# Base push-out: onset and width

## Statement

An n-type collector of length $W$ and uniform donor density $N$ lies between a p-type base at $x=0$ and a heavily doped n-type contact at $x=W$. It carries an electron current density of magnitude $J$ at a fixed total junction voltage $V$ (reverse bias plus built-in voltage). Push-out starts at

$$J_K = qvN+\frac{2\varepsilon vV}{W^2},$$

and for $J\ge J_K$ the base is widened by

$$w = W\left[1-\sqrt{\frac{J_K-qvN}{J-qvN}}\,\right].$$

Here $q$ is the elementary charge, $\varepsilon$ the permittivity and $v$ the saturated electron velocity.

**Premises**

1. The state is steady and one-dimensional, without generation or recombination in the collector, so $J$ is the same at every $x$.
2. In the space-charge layer the donors are ionised, holes are absent, and all electrons move at $v$ towards $+x$, down to the edge where the field vanishes.
3. The pushed-out region $0<x<w$ is neutral and field-free. Holes from the base balance its charge, and its electrons move by diffusion.
4. The base and the contact take up no part of $V$.

**Conventions.** Electrons drift towards $+x$, so the electric field $E$ points towards $-x$. The text uses $F=-E$, which is positive when it drives electrons towards the contact. With the potential $\psi$, $F=d\psi/dx$ and $V=\psi(W)-\psi(0)=\int_0^W F\,dx$. The abbreviation $J_0=qvN$ is used throughout.

## Problem 1. Slope of the field

Show that in the space-charge layer

$$\frac{dF}{dx}=\frac{J-J_0}{\varepsilon v}.$$

**Solution.** The electron density $n$ follows from $J=qvn$, so $n=J/(qv)$. It is uniform, because $J$ and $v$ are. The charge density is

$$\rho=q(N-n)=qN-\frac{J}{v}=-\frac{J-J_0}{v}.$$

Gauss's law reads $dE/dx=\rho/\varepsilon$. With $F=-E$ it becomes $dF/dx=-\rho/\varepsilon$, which is the stated slope.

The slope changes sign at $J=J_0$, where the electron density equals the donor density. Below $J_0$ the field is largest at the base; above $J_0$ it is largest at the contact.

## Problem 2. Field at fixed voltage

Let the space-charge layer fill the whole collector. Show that

$$F(x)=\frac{V}{W}+\frac{J-J_0}{\varepsilon v}\left(x-\frac W2\right),$$

and that this field is non-negative throughout the collector if and only if

$$J_0-\frac{2\varepsilon vV}{W^2}\le J\le J_0+\frac{2\varepsilon vV}{W^2}.$$

**Solution.** By Problem 1 the field is linear, $F(x)=F(0)+sx$ with $s=(J-J_0)/(\varepsilon v)$. The voltage condition gives

$$V=\int_0^W F\,dx=F(0)\,W+\frac{sW^2}{2},\qquad F(0)=\frac VW-\frac{sW}{2}.$$

Inserting $F(0)$ gives the stated profile. A linear function is non-negative on an interval if and only if it is non-negative at both ends. The end values are

$$F(0)=\frac VW-\frac{(J-J_0)W}{2\varepsilon v},\qquad F(W)=\frac VW+\frac{(J-J_0)W}{2\varepsilon v}.$$

The condition $F(0)\ge0$ gives the upper bound on $J$, and $F(W)\ge0$ gives the lower one.

## Problem 3. Onset

Define the onset as the current density at which the field at the base edge of the filled collector falls to zero. Show that it is

$$J_K=qvN+\frac{2\varepsilon vV}{W^2},$$

and that a space-charge layer of length $W$ cannot satisfy the premises at a larger $J$.

**Solution.** By Problem 2, $F(0)$ decreases linearly with $J$ at fixed $V$. It vanishes when

$$\frac{(J-J_0)W}{2\varepsilon v}=\frac VW,$$

that is, at $J=J_0+2\varepsilon vV/W^2=J_K$. At larger $J$ the same expression gives $F(0)<0$. Such a field would drive electrons back towards the base, against the assumed drift towards $+x$.

The two terms of $J_K$ have separate meanings. The first is the current density whose electrons cancel the donor charge. The second supplies the additional negative charge that makes the field rise from zero at the base to twice its mean $V/W$ at the contact while its integral stays $V$.

The factor $v$ in the second term also follows from the units: $\varepsilon V/W^2$ is a charge per volume, and multiplication by a velocity turns it into a current density.

## Problem 4. Width of the pushed-out region

For $J\ge J_K$, show that the space-charge layer has length

$$W-w=\sqrt{\frac{2\varepsilon vV}{J-J_0}}$$

and derive the formula for $w$.

**Solution.** By premise 3, $F=0$ for $0<x<w$. Gauss's law then requires zero net charge there, so the hole density is $p=n-N$. There is no sheet charge at $x=w$, so the field is continuous and starts from zero:

$$F(x)=\frac{J-J_0}{\varepsilon v}(x-w),\qquad w\le x\le W.$$

The whole voltage lies across this layer:

$$V=\int_w^W F\,dx=\frac{J-J_0}{2\varepsilon v}(W-w)^2.$$

Since $W-w>0$, the positive root applies, which is the stated length. Problem 3 gives $2\varepsilon vV=W^2(J_K-J_0)$. Hence

$$W-w=W\sqrt{\frac{J_K-J_0}{J-J_0}},$$

and solving for $w$ gives the result. At $J=J_K$ the width is zero. It grows with $J$ and tends to $W$ as $J\to\infty$.

## Problem 5. Initial growth and peak field

Show that just above onset

$$w\simeq\frac W2\,\frac{J-J_K}{J_K-J_0},$$

and that for all $J\ge J_K$ the peak field is

$$F(W)=2\,\frac{V}{W-w}=2\,\frac{V}{W}\sqrt{\frac{J-J_0}{J_K-J_0}}.$$

**Solution.** Put $u=(J-J_K)/(J_K-J_0)$. Then $J-J_0=(J_K-J_0)(1+u)$ and

$$\frac wW=1-(1+u)^{-1/2}=\frac u2+O(u^2),$$

which proves the first claim.

The field in the layer rises linearly from zero, so its profile is a triangle of base $W-w$ and height $F(W)$. Its area is $V=F(W)(W-w)/2$. This gives the first form of the peak field, and the length from Problem 4 gives the second. Push-out thus compresses the same voltage into a shorter layer and raises the field at the contact.

## Problem 6. Drain extension of a high-voltage lateral NMOS

During an electrostatic discharge the parasitic npn transistor of a model lateral NMOS conducts. The source is its emitter, the body its base, and the n-type drain extension its collector, which ends at the heavily doped drain contact.

The extension has length $W=$ 3 µm, donor density $N=$ 10¹⁶ cm$^{-3}$ and conducting depth $t=$ 1 µm. The total junction voltage is held at $V=$ 20 V. The assumed relative permittivity is 12, and the assumed saturated velocity is 10⁷ cm/s. The current flows along the extension, uniformly over its depth, and the premises above hold.

(a) Find the onset current per unit device width.

(b) Find the added base width and the peak field at 2.5, 3 and 3.5 A/cm of device width.

(c) Find the donor density that would place the onset at 3 A/cm, with the other parameters unchanged.

**Solution.**

(a) The two terms of the onset current density are

- $qvN=$ 1.60 × 10⁴ A/cm²,
- $2\varepsilon vV/W^2=$ 4720 A/cm².

Their sum is $J_K=$ 2.07 × 10⁴ A/cm². A current $i$ per unit device width passes through the depth $t$, so $J=i/t$. The onset is therefore at $i_K=J_Kt=$ 2.07 A/cm.

(b) All three currents exceed $i_K$, so the formulas of Problems 4 and 5 apply:

| $i$ (A/cm) | $J$ (A/cm²) | $w$ (µm) | $W-w$ (µm) | $F(W)$ (V/µm) |
|---|---|---|---|---|
| 2.5 | 25000 | 0.824 | 2.18 | 18.4 |
| 3 | 30000 | 1.26 | 1.74 | 22.9 |
| 3.5 | 35000 | 1.50 | 1.50 | 26.7 |

At onset the peak field is $F(W)=$ 13.3 V/µm. As the current rises, the body's neutral region spreads through the extension towards the drain contact, and the field there increases.

With rising current the field profile tilts from falling to rising, reaches zero at the body edge at $i_K$, and then leaves a widening field-free region beside a steeper triangle. The curves show $F(x)$ along the extension for two currents below onset, the onset itself and two currents above it. The length $W=$ 3 µm, doping $N=$ 10¹⁶ cm$^{-3}$, depth $t=$ 1 µm and voltage $V=$ 20 V are held fixed, as are the assumed permittivity and saturated velocity, so the area under every curve is the same.

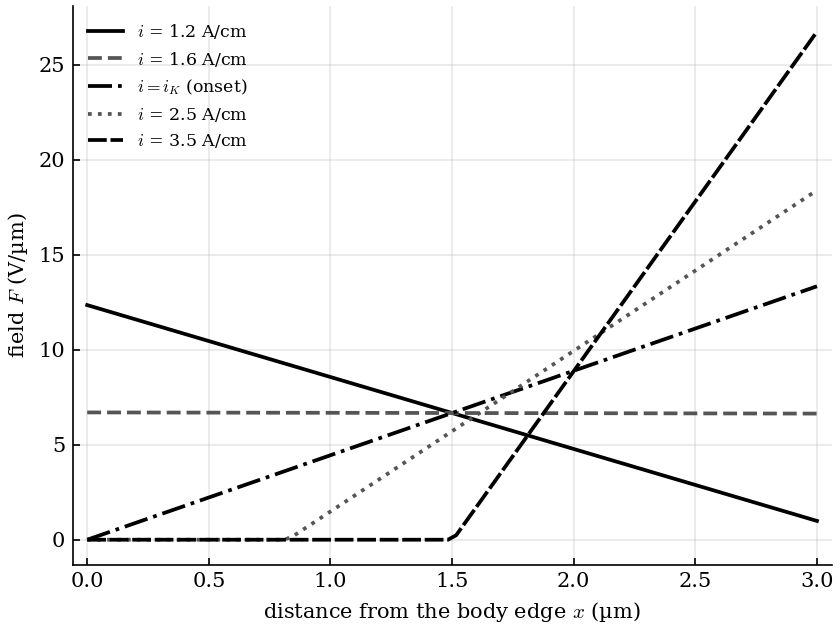

(c) Setting $J_K=J=i/t$ and solving for the doping gives

$$N=\frac{J}{qv}-\frac{2\varepsilon V}{qW^2}.$$

At 3 A/cm this is 1.58 × 10¹⁶ cm$^{-3}$. With this doping the field at the body edge just reaches zero at that current, and the added base width is zero.